Border-trap depth profile from the slope of number noise

A charge-exchange spectrum contains two pieces of information about border traps: its slope tells how their density changes with depth, and its level tells how many there are. This tutorial infers both for a model nitrided SiO₂ gate oxide.

The data

The values below were made for this exercise and rounded as data are. S is the one-sided spectral density of the number of electrons trapped in the oxide above a gate area A = 1 μm², at T = 300 K. The oxide thickness is t = 4 nm.

f (Hz) | S (1/Hz)
1 | 0.204
10 | 0.0299
100 | 0.00508
1000 | 7.42 × 10⁻⁴
1 × 10⁴ | 1.26 × 10⁻⁴

The errors of ln S are independent, with mean zero and standard deviation σ = 0.05.

The model

Depth x is measured from the channel interface into the oxide. The trap density per volume and energy is N(x) = N₀ exp(ηx), uniform in energy over a range that extends many kT to both sides of the Fermi level. The unknowns are N₀ and η.

Traps act independently and exchange electrons with the channel by tunnelling. Their relaxation time is τ(x) = τ₀ exp(2κx), independent of energy, with assumed values τ₀ = 1 × 10⁻¹⁰ s and κ = 5 nm⁻¹.

From one trap to the spectrum

A trap with mean occupancy p has the autocovariance p(1 − p) exp(−|s|/τ) at time lag s. With ω = 2πf, its one-sided spectral density is

4 p(1 − p) ∫₀^∞ exp(−s/τ) cos(ωs) ds = 4 p(1 − p) τ/(1 + ω²τ²).

For Fermi occupancy, p(1 − p) = −kT dp/dE, so its integral over energy is kT. Summing over all traps gives

S(f) = 4kTA ∫₀^t N(x) τ(x)/(1 + ω²τ(x)²) dx.

Now set u = ωτ(x), so that dx = du/(2κu), and define a = η/(2κ). Then exp(ηx) = (τ/τ₀)^a = u^a (ωτ₀)^(−a), and

S(f) = [4kTA N₀/(2κω)] (ωτ₀)^(−a) ∫ u^a/(1 + u²) du,

with u running from ωτ₀ to U = ωτ₀ exp(2κt).

For |a| < 1 the integral from 0 to ∞ converges and equals π/[2 cos(πa/2)]. Extending the limits this far gives

S(f) = [kTA N₀/(2κf)] (2πfτ₀)^(−a)/cos(πa/2).

The first bracket is the uniform-density result at N₀. The remaining factor changes the frequency dependence from f^(−1) to f^(−(1 + a)). A density that falls with depth has a < 0 and therefore a spectrum flatter than 1/f.

The extension of the limits can be bounded. Since 1/(1 + u²) is smaller than both 1 and u^(−2), the added parts are smaller than (ωτ₀)^(1+a)/(1 + a) and U^(a−1)/(1 − a). Their sum, divided by the full integral, bounds the relative change in S.

Step 1: fit the line

Let f_m be the geometric mean of the n = 5 frequencies, and put z = ln(f/f_m) and y = ln(S × 1 Hz). The model is then the straight line

y = b − (1 + a)z.

Because Σz = 0, least squares gives

b = Σy/n,
a = −1 − Σzy/Σz².

The data yield f_m = 100 Hz, a fitted level S_m = exp(b)/(1 Hz) = 0.00492 Hz⁻¹, and a = -0.198. The spectrum therefore varies as f^(−0.802).

The sum of squared residuals divided by σ² is 2.65. Its expected value is 3, for five data and two fitted parameters, so the scatter is no larger than the stated errors imply.

With this a, the bound on the relative change from extending the limits is 5.1 × 10⁻⁵ over the whole measured range, less than one hundredth of σ.

Step 2: recover the profile

The slope gives

η = 2κa = -1.98 nm⁻¹.

The negative sign means that the traps are concentrated near the channel. Their density falls by a factor e over 1/|η| = 0.506 nm.

Solving the spectrum for N₀ at f_m gives

N₀ = [2κf_m S_m/(kTA)] cos(πa/2) (2πf_mτ₀)^a = 4.81 × 10¹⁸ cm⁻³ eV⁻¹.

Step 3: carry the errors through

The errors δy of the data enter as

δb = Σδy/n,
δa = −Σz δy/Σz².

Their variances are σ_b² = σ²/n and σ_a² = σ²/Σz². Their covariance is proportional to Σz and vanishes. Hence σ_a = 0.0069, and the standard error of η is 2κσ_a = 0.07 nm⁻¹. The magnitude of a exceeds ten times its standard error, so the data resolve the sign of the profile.

For N₀, take the logarithm and differentiate:

δ ln N₀ = δb + D δa,
D = ln(2πf_mτ₀) − (π/2) tan(πa/2).

To first order in the data errors, therefore,

σ²(ln N₀) = σ²/n + D²σ²/Σz².

Here D = −16.1. The level contributes σ_b = 0.022, while the slope contributes |D|σ_a = 0.11. Together they give a relative standard error of 11 % in N₀. The slope term dominates because N₀ is the density at x = 0, outside the depths at which ωτ = 1 for the measured frequencies. Those depths are

x_f = −ln(2πfτ₀)/(2κ),

and they run from 1.20 nm at the highest frequency to 2.12 nm at the lowest.

The errors of η and N₀ are also linked. The correlation coefficient of a and ln N₀ is Dσ_a/σ(ln N₀) = −0.980. Since D is negative, a slope error δa < 0, which makes the profile too steep, contributes a positive term D δa to δ ln N₀.

Step 4: quote the density where the data fix it best

At a chosen depth x, ln N(x) = ln N₀ + 2κax, so

σ²(ln N(x)) = σ_b² + (D + 2κx)²σ_a².

The second term vanishes at x* = −D/(2κ) = 1.61 nm. There

N(x*) = 2.00 × 10¹⁷ cm⁻³ eV⁻¹,

with a relative standard error of 2.2 %, to first order. This density and η describe the same profile as N₀ and η, but their statistical errors are uncorrelated to first order.

The relative standard error of N(x), to first order, is plotted against depth through the oxide, together with the slope term |D + 2κx|σ_a, for σ = 0.05, τ₀ = 1 × 10⁻¹⁰ s and κ = 5 nm⁻¹. The total is smallest at x*, where the slope term vanishes, and this depth lies between the values of x_f for the highest and lowest measured frequencies. Away from x* the slope term soon dominates, and the error grows towards both faces of the oxide.

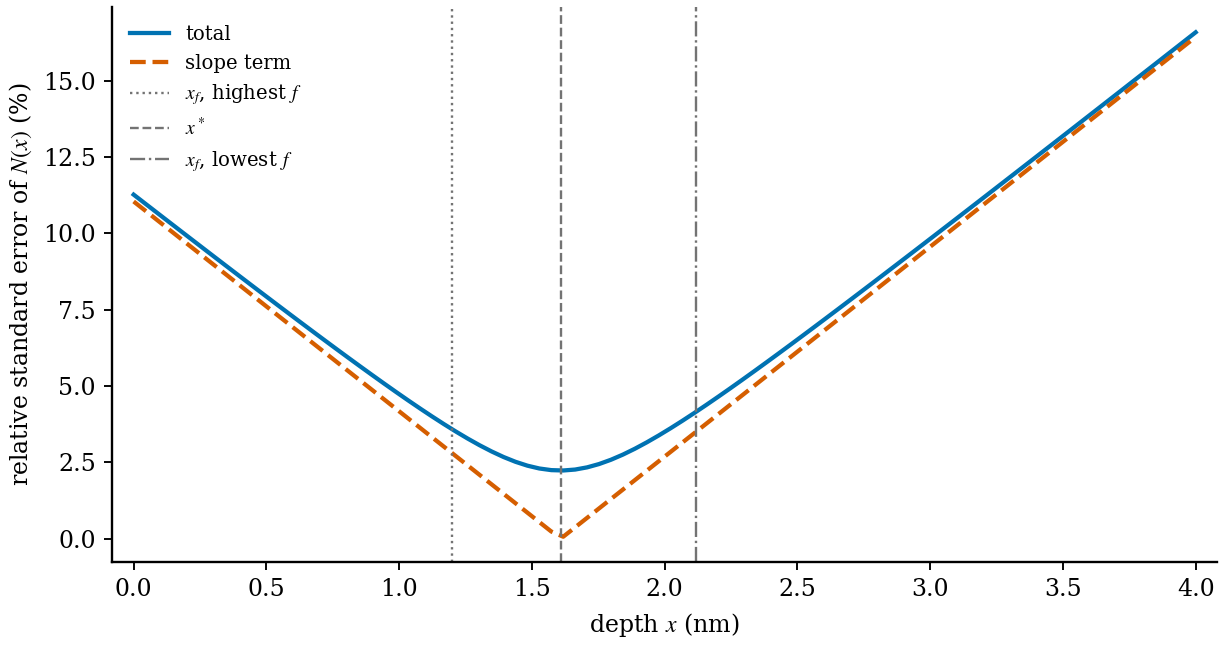

What calibration and assumed parameters change

• A common gain factor G in all values of S leaves a and η unchanged and multiplies N₀ and N(x*) by G. Averaging over frequencies does not reduce this error.

• Replacing τ₀ by rτ₀ leaves η unchanged and multiplies N₀ by r^a. The depth x* shifts by −(ln r)/(2κ), while the density assigned to it stays the same. For r = 10, N₀ is multiplied by 0.634.

• Replacing κ by rκ multiplies η, N₀ and N(x*) by r and divides x* by r.

The inferred profile is thus conditional on τ₀ and κ, and the standard errors above describe the scatter of the data at fixed values of both.